# The Townes–Dailey relation, annotated

> The coupling constant $C_Q$ is set by the field gradient at the nucleus. This gradient is expressed through orbital populations. Closed shells and s electrons drop out, and one $p_z$ electron gives $eq_0=-\tfrac45\,e\langle r^{-3}\rangle/(4\pi\varepsilon_0)$. Adding the three p orbitals gives $V_{zz}=eq_0\,[N_z-\tfrac12(N_x+N_y)]$. Measured against the free atom, a singly bonded halogen with s character $s$ and ionicity $i$ has $C_Q=C_{\rm at}(1-s)(1-i)$, overlap being set to zero. Unequal π bonding produces an asymmetry $\eta$. For nuclear spin $I=\tfrac52$, both $|C_Q|$ and $\eta$ are read from the zero-field lines.

Each comment below takes up one phrase of this statement. Units are SI, $e>0$ is the elementary charge, and the nucleus lies at the origin. The indices $a,b,c,d$ run over $x,y,z$, and $u_a=x_a/r$ are the components of the radial unit vector. The symbol $eq_0$ denotes a single quantity, a field gradient. The letter $i$ stands for the ionicity throughout.

### 1. At "the coupling constant"

Take a nucleus in a state of definite parity and spin $I\ge1$, with charge density $\rho_n$. Its energy in the electrostatic potential $V$ of all other charges is $\int\rho_nV\,d^3r$. We expand $V$ about the origin and keep terms up to second order. The constant term does not depend on the orientation of the nucleus, and the linear term vanishes by parity. The second-order term is

$$\tfrac12\sum_{ab}(\partial_a\partial_bV)_0\int\rho_n\,x_ax_b\,d^3r .$$

The trace of $\partial_a\partial_bV$ multiplies $\int\rho_nr^2d^3r$, a scalar that shifts all orientations equally. We drop it and write $V_{ab}$ for the **traceless** part of $(\partial_a\partial_bV)_0$. Since $\sum_aV_{aa}=0$, we may subtract $r^2\delta_{ab}/3$ from $x_ax_b$ without changing the sum, and obtain

$$H_Q=\tfrac16\sum_{ab}V_{ab}Q_{ab},\qquad Q_{ab}=\int\rho_n\,(3x_ax_b-r^2\delta_{ab})\,d^3r .$$

By the Wigner–Eckart theorem, all traceless symmetric second-rank tensor operators are proportional to one another within the states of a given $I$. With the spin operators in units of $\hbar$,

$$Q_{ab}=\frac{eQ}{I(2I-1)}\Big[\tfrac32(I_aI_b+I_bI_a)-\delta_{ab}I(I+1)\Big].$$

The prefactor defines the quadrupole moment $Q$. In the state $m=I$ the $zz$ component of the bracket equals $3I^2-I(I+1)=I(2I-1)$, so that $\langle Q_{zz}\rangle=eQ$.

Choose the principal axes of $V_{ab}$, label them so that $|V_{zz}|\ge|V_{yy}|\ge|V_{xx}|$, and define

$$C_Q=\frac{eQV_{zz}}{h},\qquad \eta=\frac{V_{xx}-V_{yy}}{V_{zz}} .\tag{1}$$

The vanishing trace gives $V_{xx}=-\tfrac12(1-\eta)V_{zz}$ and $V_{yy}=-\tfrac12(1+\eta)V_{zz}$, so this labelling is equivalent to $0\le\eta\le1$. In these axes $H_Q=eQ\sum_aV_{aa}I_a^2/[2I(2I-1)]$. Inserting the three components and using $I_x^2+I_y^2=I(I+1)-I_z^2$ gives

$$H_Q=\frac{hC_Q}{4I(2I-1)}\Big[3I_z^2-I(I+1)+\eta\,(I_x^2-I_y^2)\Big].\tag{2}$$

Thus $C_Q$ is a frequency and carries a sign, that of the product $QV_{zz}$.

### 2. At "the field gradient at the nucleus"

An electron at $\mathbf r$ produces at the point $\mathbf r'$ the potential $-e/(4\pi\varepsilon_0|\mathbf r-\mathbf r'|)$. Two derivatives with respect to $\mathbf r'$ equal two derivatives with respect to $\mathbf r$, because the two changes of sign cancel. At $\mathbf r'=0$ we therefore need the distribution

$$\partial_a\partial_b\frac1r=\frac{3u_au_b-\delta_{ab}}{r^3}-\frac{4\pi}{3}\,\delta_{ab}\,\delta^3(\mathbf r).$$

Its first term is to be integrated outside a small sphere, whose radius is then taken to zero. The delta function carries the electron density at the nucleus. It is a pure trace and was removed in comment 1. Electrons of number density $n(\mathbf r)$ thus contribute

$$V_{ab}=-\frac{e}{4\pi\varepsilon_0}\int n(\mathbf r)\,\frac{3u_au_b-\delta_{ab}}{r^3}\,d^3r .\tag{3}$$

The kernel has two properties that are used below: its average over directions is zero, and it is even under the inversion $\mathbf r\to-\mathbf r$.

### 3. At "orbital populations"

The field gradient is a sum of one-electron operators, so the many-electron state enters (3) through its density. In a basis of real orbitals $\phi_\mu$ the density is

$$n(\mathbf r)=\sum_{\mu\nu}P_{\mu\nu}\,\phi_\mu(\mathbf r)\,\phi_\nu(\mathbf r),\tag{4}$$

where $P$ is the real part of the one-particle density matrix, summed over spin. It is a symmetric matrix. In an orthonormal basis, $P_{\mu\mu}$ is the mean number of electrons in $\phi_\mu$, its *population*, and lies between 0 and 2 by the Pauli principle. Equation (4) does not require the state to be a single determinant.

The following premises reduce (4) to a few numbers.

- **(A) Fixed frame.** The nuclei are at rest, and the orbitals are nonrelativistic.
- **(B) One centre.** In (4) we keep the products of two orbitals that both belong to the atom under study. The gradient of all remaining products and that of the other nuclei are omitted.
- **(C) Frozen core.** The inner subshells of this atom are full and undistorted, and $P$ has no elements between them and the valence orbitals.
- **(D) An sp valence shell.** The valence orbitals of the atom are one s orbital $\phi_s$ and three p orbitals with a common radial function $R$:

$$\phi_a=\sqrt{\frac{3}{4\pi}}\;R(r)\,u_a,\qquad\int_0^\infty R^2r^2\,dr=1 .$$

Four kinds of terms remain in the density: the core, the product $\phi_s^2$, the cross products $\phi_s\phi_a$, and the products $\phi_c\phi_d$ of two p orbitals.

### 4. At "closed shells and s electrons drop out"

*Core.* By Unsöld's theorem, $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$, so a full subshell with a common radial function has a spherical density. The angular integral in (3) then vanishes at every radius.

*The s orbital.* The density $\phi_s^2$ is spherical too. It is finite at the origin, so the radial integral $\int\phi_s^2\,dr/r$ taken alone would diverge logarithmically. The prescription of comment 2 settles the matter. Outside any small sphere the radial integral is finite and the angular integral is zero. The product is zero for each radius of that sphere, and so is its limit.

*Cross products.* A hybrid of s and p has a lopsided density, because it contains $\phi_s\phi_a$. This product is odd under inversion while the kernel is even, so it contributes nothing to (3). Hybridisation therefore affects the gradient through the amount of p population that it leaves, and the direction in which the hybrid points along its axis does not matter.

What survives is the $3\times3$ block of $P$ that belongs to the p orbitals. We call it $N_{cd}$.

### 5. At "one $p_z$ electron gives"

For a product $\phi_c\phi_d$, the integral (3) separates into a radial and an angular factor. The radial factor is

$$\langle r^{-3}\rangle=\int_0^\infty R^2\,\frac{dr}{r},$$

which converges because a p function behaves as $R\propto r$ near the nucleus.

The angular factor needs two averages over the sphere, denoted by a bar:

$$\overline{u_au_b}=\tfrac13\delta_{ab},\qquad\overline{u_au_bu_cu_d}=\tfrac1{15}\,(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}).$$

Their form is fixed by isotropy and by symmetry in the indices. Their coefficients follow from $\sum_au_a^2=1$: contraction of the first tensor gives 3, and double contraction of the second gives $9+3+3=15$. The normalisation $3/4\pi$ of the orbitals turns the integral over solid angle into three times the average. Hence

$$\int\phi_c\,\frac{3u_au_b-\delta_{ab}}{r^3}\,\phi_d\,d^3r=\langle r^{-3}\rangle\Big[\tfrac35(\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})-\tfrac25\,\delta_{ab}\delta_{cd}\Big].\tag{5}$$

The last coefficient is $\tfrac35-1$, with $\tfrac35$ coming from the fourth-order average and $-1$ from the term $-\delta_{ab}$.

For one electron in $\phi_z$, put $c=d=z$. The bracket is $\tfrac65-\tfrac25=\tfrac45$ for the $zz$ component and $-\tfrac25$ for each of the $xx$ and $yy$ components. With the electron's charge from (3), its gradient along $z$ is

$$eq_0=-\frac45\,\frac{e}{4\pi\varepsilon_0}\,\langle r^{-3}\rangle<0 ,\tag{6}$$

and its gradient along either perpendicular axis is $-\tfrac12eq_0$. The three components add to zero, as they must.

### 6. At "adding the three p orbitals"

Multiply (5) by $N_{cd}$, sum over $c$ and $d$, and use the symmetry of $N$. The bracket becomes $\tfrac65N_{ab}-\tfrac25\delta_{ab}\operatorname{tr}N$. Taking out the factor $\tfrac45$ gives the whole tensor:

$$V_{ab}=eq_0\Big[\tfrac32N_{ab}-\tfrac12\,\delta_{ab}\operatorname{tr}N\Big].\tag{7}$$

In arbitrary axes the off-diagonal elements of $N$ contribute, and three populations do not suffice. But $N$ is real and symmetric, so a rotation of the axes makes it diagonal. By (7) the same rotation makes $V_{ab}$ diagonal. The populations $N_x,N_y,N_z$ of the relation are thus the **eigenvalues** of $N$, and they belong to p orbitals directed along the principal axes of the gradient. In these axes

$$V_{zz}=eq_0\Big[N_z-\tfrac12(N_x+N_y)\Big],\tag{8}$$

with cyclic permutations for the other two components. Subtraction gives $V_{xx}-V_{yy}=\tfrac32eq_0(N_x-N_y)$, and (1) becomes

$$\eta=\frac32\,\frac{N_x-N_y}{N_z-\tfrac12(N_x+N_y)}=\frac32\,\frac{|N_x-N_y|}{\big|N_z-\tfrac12(N_x+N_y)\big|} .\tag{9}$$

The second form holds because the labelling of comment 1 makes $\eta$ non-negative. Both $Q$ and $\langle r^{-3}\rangle$ have cancelled from it.

That labelling is a condition on the populations. With $\bar N$ their mean, (7) reads $V_{aa}=\tfrac32eq_0(N_a-\bar N)$. The $z$ axis is therefore the axis of the orbital whose population lies *farthest from the mean*. If a trial choice of axes makes (9) exceed 1, the axes have to be relabelled.

Adding the same amount to all three populations leaves (7) unchanged. The gradient thus fixes differences of populations and leaves their sum open. In particular, a full p shell gives no gradient, and a hole in it gives the negative of the gradient of an electron in the same orbital.

### 7. At "measured against the free atom"

A halogen atom has the valence configuration $s^2p^5$. We take as reference the state with the hole in $\phi_z$, so that $N_x=N_y=2$ and $N_z=1$. Equation (8) gives $V_{zz}=-eq_0$, and the coupling constant of this state is

$$C_{\rm at}=-\frac{eQ}{h}\,eq_0=\frac45\,\frac{e^2Q\,\langle r^{-3}\rangle}{4\pi\varepsilon_0h}.\tag{10}$$

It has the sign of $Q$. To use it in a molecule we need one more premise.

- **(E) Transferability.** The radial function $R$ is the same in the molecule as in the free atom.

Then $Q\langle r^{-3}\rangle$ cancels between (8) and (10), leaving

$$\frac{C_Q}{C_{\rm at}}=U,\qquad U\equiv\tfrac12(N_x+N_y)-N_z .\tag{11}$$

This is the Townes–Dailey relation. The number $U$ is the deficit of p electrons along $z$ relative to the mean of the two perpendicular directions.

The reference state has to be specified, because the atom has other states in the same configuration. In the state $^2P_{3/2}$ with $M_J=\tfrac32$, the hole occupies an orbital with $|m_l|=1$, whose density is $\tfrac12(\phi_x^2+\phi_y^2)$. The populations are $N_x=N_y=\tfrac32$ and $N_z=2$, and (8) gives $V_{zz}=+\tfrac12eq_0$. If $B$ denotes $eQV_{zz}/h$ in that state, then

$$C_{\rm at}=-2B .$$

Using $B$ in place of $C_{\rm at}$ in (11) would give a value of $U$ twice too large in magnitude and of the wrong sign.

### 8. At "a singly bonded halogen"

Let $z$ lie along the bond. From $\phi_s$ and $\phi_z$ form two orthonormal hybrids,

$$\phi_B=\sqrt s\,\phi_s+\sqrt{1-s}\,\phi_z,\qquad\phi_L=\sqrt{1-s}\,\phi_s-\sqrt s\,\phi_z ,$$

with $0\le s\le1$. The *s character* $s$ is the weight of $\phi_s$ in the bonding hybrid $\phi_B$, that is, the square of its coefficient. Orthogonality forces the second hybrid to carry the p weight $s$.

- **(F) One two-centre bond.** The valence state is a closed-shell determinant. The orbitals $\phi_L$, $\phi_x$ and $\phi_y$ hold a lone pair each. A further pair occupies $\psi=c_1\phi_B+c_2\chi$, where $c_1,c_2\ge0$ and $\chi$ is a normalised orbital of the partner atom, orthogonal to the halogen's orbitals. No other occupied orbital contains the halogen's valence orbitals.

Normalisation requires $c_1^2+c_2^2=1$. Define the *ionicity* by $i=c_1^2-c_2^2$, so that $i=0$ is equal sharing and $i=1$ puts both electrons on the halogen. The bond pair then contributes $2c_1^2=1+i$ electrons to $\phi_B$.

The orbital $\phi_z$ receives population from two sources, the bond and the lone pair $\phi_L$:

$$N_z=(1+i)(1-s)+2s,\qquad N_x=N_y=2 .\tag{12}$$

No occupied orbital contains two different p orbitals, so $N$ is diagonal in these axes. The s population is $N_s=(1+i)s+2(1-s)$. The four populations add to $7+i$, so the halogen carries the net charge $-ie$.

Now insert (12) into (11):

$$U=2-2s-(1+i)(1-s)=(1-s)\,[\,2-(1+i)\,],$$

and therefore

$$\boxed{\,C_Q=C_{\rm at}\,(1-s)(1-i),\qquad\eta=0\,}\tag{13}$$

under premises (A) to (F). Neither factor is negative, so the same equation holds between $|C_Q|$ and $|C_{\rm at}|$.

The product form has a direct reading. Relative to the closed shell $s^2p^6$, the halogen lacks $1-i$ electrons, all of them from $\phi_B$. The fraction $1-s$ of this hole is of p type and produces a gradient, while the rest is of s type and produces none. A pure p bond with equal sharing gives $C_Q=C_{\rm at}$, and the closed-shell ion gives $C_Q=0$.

### 9. At "overlap being set to zero"

To see where orthogonality entered, let $S=\int\phi_B\chi\,d^3r$ differ from zero, with $\chi$ still orthogonal to the core and to the three lone pairs. The occupied orbitals remain mutually orthogonal, so their densities still add. The normalisation of $\psi$ becomes $c_1^2+c_2^2+2c_1c_2S=1$.

Define the ionicity now by $i=(c_1^2-c_2^2)/(c_1^2+c_2^2)$, which reduces to the earlier definition at $S=0$. Then $2c_1c_2=(c_1^2+c_2^2)\sqrt{1-i^2}$, and the normalisation gives $c_1^2+c_2^2=1/(1+S\sqrt{1-i^2})$.

Of the bond density $2\psi^2$, premise (B) keeps the term $2c_1^2\phi_B^2$. Its coefficient replaces $1+i$ in (12), so that

$$U=(1-s)\left[2-\frac{1+i}{1+S\sqrt{1-i^2}}\right].\tag{14}$$

For $S>0$, $s<1$ and $|i|<1$ this exceeds $(1-s)(1-i)$. An ionicity obtained from (13) is thus a parameter of the description with orthogonal orbitals. We keep $S=0$ from here on.

### 10. At "unequal π bonding"

Relax (F) by letting the lone pair in $\phi_x$ spread into an otherwise empty orbital $\chi_x$ of the partner, orthogonal to all the others. The doubly occupied orbital becomes

$$\sqrt{1-\delta_x/2}\;\phi_x+\sqrt{\delta_x/2}\;\chi_x ,$$

and likewise for $y$. The numbers $\delta_x,\delta_y\ge0$ count the electrons given away: $N_x=2-\delta_x$ and $N_y=2-\delta_y$, while $N_z$ keeps the value (12). We take the case $U>0$ with the bond as the principal $z$ axis, and label the other axes so that $\delta_x\ge\delta_y$. Equations (11) and (9) give

$$U=(1-s)(1-i)-\tfrac12(\delta_x+\delta_y),\qquad\eta=\frac{3\,(\delta_x-\delta_y)}{2U}.\tag{15}$$

The sum of the two transfers lowers the coupling, and their difference produces the asymmetry.

Symmetry can forbid that difference. Under a rotation by an angle $\varphi$ about $z$, the pair $(V_{xz},V_{yz})$ turns as a plane vector through $\varphi$, and the pair $(V_{xx}-V_{yy},\,2V_{xy})$ turns through $2\varphi$. If $\varphi=2\pi/3$ is a symmetry of the site, both pairs must be unchanged, and so both vanish. A halogen on a threefold axis has $\eta=0$ whatever the common value of $\delta_x$ and $\delta_y$. A vanishing $\eta$ therefore does not establish the absence of π bonding.

The two quantities $U$ and $\eta$ cannot fix the four parameters $s,i,\delta_x,\delta_y$. Solving (15) for two of them, with $s<1$, gives

$$\delta_x=\delta_y+\tfrac23\eta U,\qquad i=1-\frac{U(1+\eta/3)+\delta_y}{1-s}.\tag{16}$$

The ionicity falls as $s$ or $\delta_y$ rises. Since neither can be negative, the data set an upper bound:

$$i\le i_{\max}=1-U\,(1+\eta/3).\tag{17}$$

### 11. At "read from the zero-field lines"

Take $I=\tfrac52$, for which the prefactor in (2) is $hC_Q/40$. The diagonal part $3m^2-\tfrac{35}{4}$ equals $10$, $-2$ and $-8$ for $|m|=\tfrac52$, $\tfrac32$ and $\tfrac12$. The asymmetry term is $\tfrac12\eta(I_+^2+I_-^2)$ and changes $m$ by two. The six states therefore split into the set $m=\tfrac52,\tfrac12,-\tfrac32$ and the set with the opposite signs.

With $\langle m+1|I_+|m\rangle=\sqrt{I(I+1)-m(m+1)}$, both sets give the same matrix, in units of $hC_Q/40$:

$$\begin{pmatrix}10&\sqrt{10}\,\eta&0\\ \sqrt{10}\,\eta&-8&3\sqrt2\,\eta\\0&3\sqrt2\,\eta&-2\end{pmatrix}.$$

There are thus three doubly degenerate levels, whose reduced energies $\lambda$ solve

$$\lambda^3-28\,(3+\eta^2)\,\lambda-160\,(1-\eta^2)=0 .\tag{18}$$

Order the roots as $\lambda_1<\lambda_2<\lambda_3$. The two lines between adjacent levels have the frequencies

$$\nu_1=\frac{|C_Q|}{40}\,\Delta_1,\qquad\nu_2=\frac{|C_Q|}{40}\,\Delta_2 ,$$

where $\Delta_1=\lambda_2-\lambda_1$ and $\Delta_2=\lambda_3-\lambda_2$. At $\eta=0$ they are $\tfrac3{20}|C_Q|$ and $\tfrac3{10}|C_Q|$, in the ratio 1 to 2. Reversing the sign of $C_Q$ inverts the level scheme and keeps its intervals, so the frequencies do not determine that sign.

The inversion for $|C_Q|$ and $\eta$ needs no expansion in $\eta$. The cubic has no quadratic term, so its roots add to zero, and

$$\lambda_1=-\tfrac13(2\Delta_1+\Delta_2),\quad\lambda_2=\tfrac13(\Delta_1-\Delta_2),\quad\lambda_3=\tfrac13(\Delta_1+2\Delta_2).$$

By Vieta's formulas, the sum of their squares is $56(3+\eta^2)$ and their product is $160(1-\eta^2)$. In terms of the intervals, the sum of squares is $\tfrac23(\Delta_1^2+\Delta_1\Delta_2+\Delta_2^2)$. Substituting $\Delta_k=40\nu_k/|C_Q|$ in both conditions gives

$$G_1\equiv\tfrac{400}{21}\,(\nu_1^2+\nu_1\nu_2+\nu_2^2)=C_Q^2\,(3+\eta^2),\tag{19}$$

$$G_2\equiv\tfrac{400}{27}\,(2\nu_1+\nu_2)(\nu_2-\nu_1)(\nu_1+2\nu_2)=|C_Q|^3\,(1-\eta^2).$$

The second equation shows that $\nu_2\ge\nu_1$, which identifies the two lines. Eliminating $|C_Q|$ leaves

$$\frac{1-\eta^2}{(3+\eta^2)^{3/2}}=\frac{G_2}{G_1^{3/2}} .\tag{20}$$

On $0\le\eta\le1$ the numerator on the left falls and the denominator rises, so there is at most one solution. Once it is found, (19) gives $|C_Q|$.

### 12. Illustration: $^{127}$I in a model of SnI$_4$

The model is an iodide precursor molecule of the SnI$_4$ kind, held at rest in a solid. Four equivalent iodine atoms are assumed to form a regular tetrahedron around the tin atom. The surroundings are allowed to make $\delta_x$ and $\delta_y$ unequal. All results below belong to this model.

**The atomic reference.** For the iodine nucleus we assume a spin $I$ of 2.5 and a quadrupole moment $Q$ of −7.0 × 10⁻²⁹ m². For the valence p orbital we assume that $\langle r^{-3}\rangle$ is 17 $a_0^{-3}$, where $a_0$ is the Bohr radius. By (6), one p electron gives a gradient $eq_0$ of −1.32 × 10²³ V/m². By (10), $C_{\rm at}$ is −2237 MHz.

**From lines to coupling.** Take as made-up readings 205 MHz for $\nu_1$ and 409 MHz for $\nu_2$. Their ratio $\nu_2/\nu_1$ is 1.995. It is less than 2, so by comments 10 and 11 the site has no threefold axis. Equation (20) gives an asymmetry $\eta$ of 0.0434, and (19) gives 1364 MHz for $|C_Q|$.

**From coupling to populations.** We take $U>0$ as in comment 10, so that $C_Q$ has the negative sign of $C_{\rm at}$. By (11), the p deficit $U$ is 0.610. By (16), the difference $\delta_x-\delta_y$ is 0.0177 electrons, and by (17) the ionicity cannot exceed 0.381.

To go further, assume that the smaller transfer $\delta_y$ is 0 and that the s character is 0.1. Equation (16) then gives an ionicity of 0.313. The populations are:

| Orbital | Formula | Population |
|---|---|---|
| $\phi_s$ | $(1+i)s+2(1-s)$ | 1.931 |
| $\phi_x$ | $2-\delta_x$ | 1.982 |
| $\phi_y$ | $2-\delta_y$ | 2.000 |
| $\phi_z$ | $(1+i)(1-s)+2s$ | 1.381 |

They add to $7+\kappa$, where $\kappa=i-\delta_x-\delta_y$ is 0.295, and each iodine atom carries the charge $-\kappa e$. With the same $s$ and $i$ but no π transfer, the single-bond formula (13) would give 1384 MHz for $|C_Q|$.

**The neighbours as point charges.** Premise (B) omitted the gradient of the other atoms. Represent them by a charge $+4\kappa e$ on the tin, at an assumed distance $d$ of 0.27 nm, and charges $-\kappa e$ on the other three iodine atoms. A charge $q$ at distance $r$ and at an angle $\theta$ to the bond adds $q(3\cos^2\theta-1)/(4\pi\varepsilon_0r^3)$ to $V_{zz}$. The tin lies on the axis. The other iodine atoms lie at $r=d\sqrt{8/3}$ with $\cos^2\theta=\tfrac23$. Together they give

$$V_{zz}^{\rm ext}=\frac{\kappa e}{4\pi\varepsilon_0d^3}\Big[8-3\,\big(\tfrac38\big)^{3/2}\Big].$$

With the core frozen according to (C), this amounts to 1.6 × 10²⁰ V/m², or 0.20 % of the valence gradient (8), which is 8.06 × 10²² V/m².

**The weight of the assumed hybrid.** If the s character is assumed to be 0.2 instead, the same two lines give an ionicity of 0.227. For the given $C_{\rm at}$, the lines fix the p deficit at 0.610 and the π imbalance at 0.0177 electrons. Without hybridisation and charge transfer, (15) would give $U=1$. The division of the reduction $1-U$ between these two effects rests on the values chosen for $s$ and $\delta_y$.

The ionicity $i$ from (16) is plotted against the s character for three values of the smaller π transfer $\delta_y$, with $U$ held at 0.610 and $\eta$ at 0.0434. Every point on these curves reproduces the same two lines, at 205 and 409 MHz. The ionicity falls as $s$ or $\delta_y$ rises, and it reaches the bound (17) of 0.381 only at $s=\delta_y=0$.

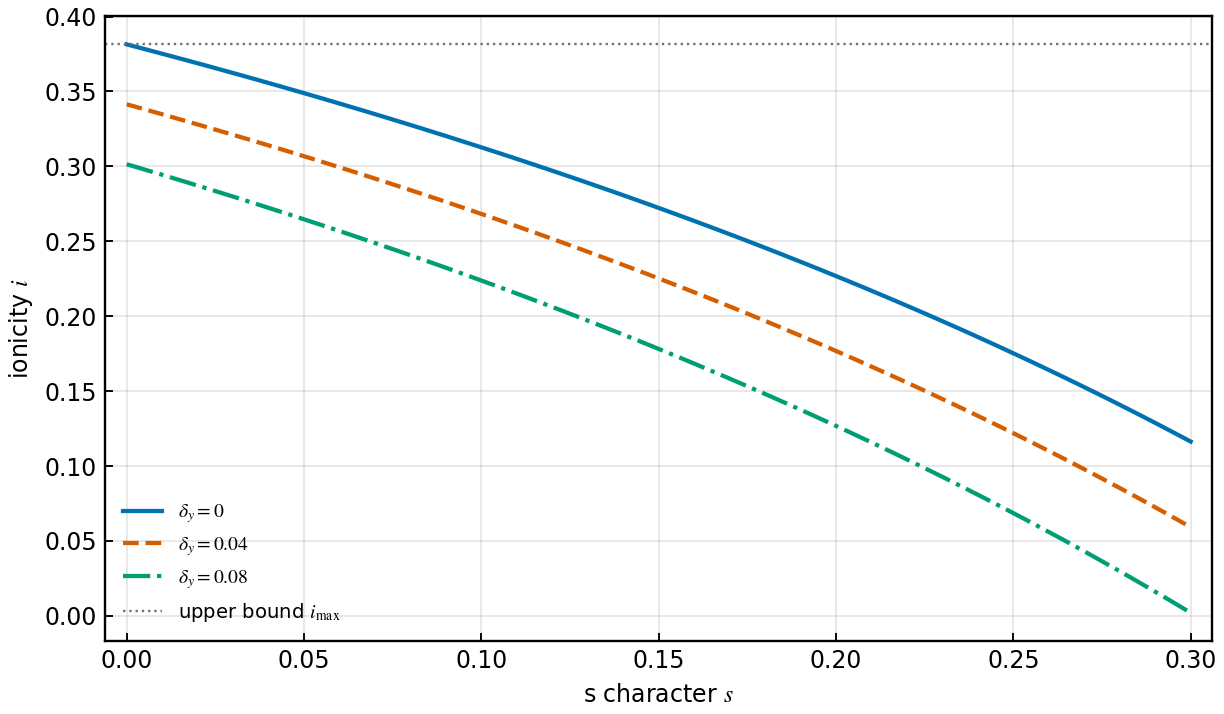

